In an altermagnet, spin-up and spin-down bands can split without spin-orbit coupling. Take a tight-binding square lattice with two sites, A and B, carrying opposite exchange fields $\pm J$. Let $X$ be the A–B hopping term and $D$ the hopping anisotropy, which has opposite signs on the two sublattices. Three short formulas estimate the splitting $\Delta$ of the lower band, and each coloured field shows where one of them is the closest.

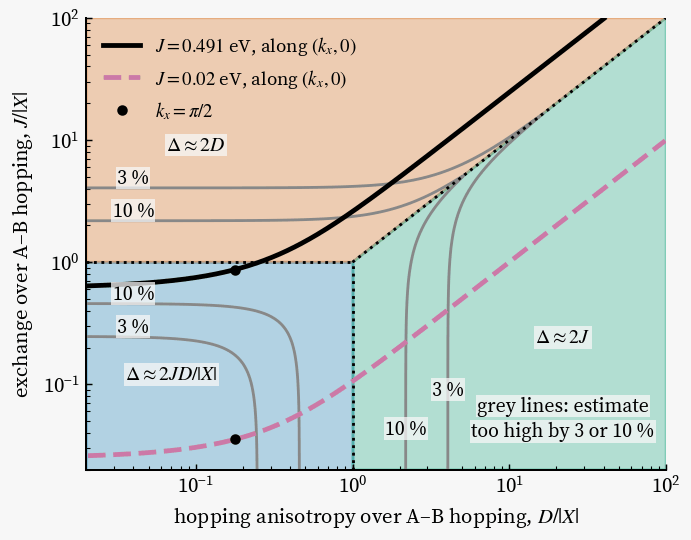

**Exercise.** The two thick curves follow the line from the zone centre to $(\pi,0)$, on which

$$\frac{D}{|X|}=\frac{1-c^2}{4c},\qquad c=\cos\frac{k_x}{2}.$$

The model parameters represent no particular compound. The larger $J$ is a self-consistent mean-field value; the smaller is set by hand.

You may change formula along the way, but accept an estimate at most 10 % too high.

1. Which formulas do you use on each path, and in what order?
2. For which $J$ do they cover the larger share of the distance in $k_x$?

**Solution.**

*1. Choice of formula.* The fields name the closest estimate, but the grey lines decide whether it is good enough. The black curve starts in the blue field, yet above that field's 10 % line. It becomes acceptable only after crossing the upper 10 % line in the orange field. So $2D$ is the only formula used.

The dashed curve starts inside the accurate corner of the blue field and ends in the accurate part of the green one. Use $2JD/|X|$ first, then $2J$, with a gap between them.

The path also continues to the left of the frame, towards $D=0$. There the exact splitting tends to $2JD/\sqrt{X^2+J^2}$, so the blue formula is too high by the factor $\sqrt{1+(J/X)^2}$. On the black path, $|X|=0.8$ eV at the centre, and the factor is $\sqrt{1+0.614^2}\approx1.17$. The splitting vanishes there, but the relative error does not. On the dashed path this factor is practically 1.

*2. Distance covered.* With $r=D/|X|$, the given relation inverts to

$$c=\sqrt{1+4r^2}-2r,\qquad k_x=2\arccos c.$$

For the black curve, insert the horizontal position of its crossing with the upper 10 % line. This gives $c\approx0.26$ and $k_x\approx0.83\pi$. Only the last 17 % or so of the path is covered.

The dashed curve crosses its two 10 % lines at $r\approx0.45$ and $r\approx2.2$, hence at $k_x\approx0.71\pi$ and $0.93\pi$. The formulas cover everything outside this gap, about 78 % of the path.

**The weaker exchange wins clearly.** The logarithmic axis stretches the last part of the path: as $k_x\to\pi$, $X$ vanishes and $D/|X|$ grows without limit. For most of the way, the larger $J$ is comparable with $|X|$, so neither can be neglected. The smaller $J$ stays far below $|X|$ until close to the zone boundary, and the gap opens where $D$ and $|X|$ are comparable.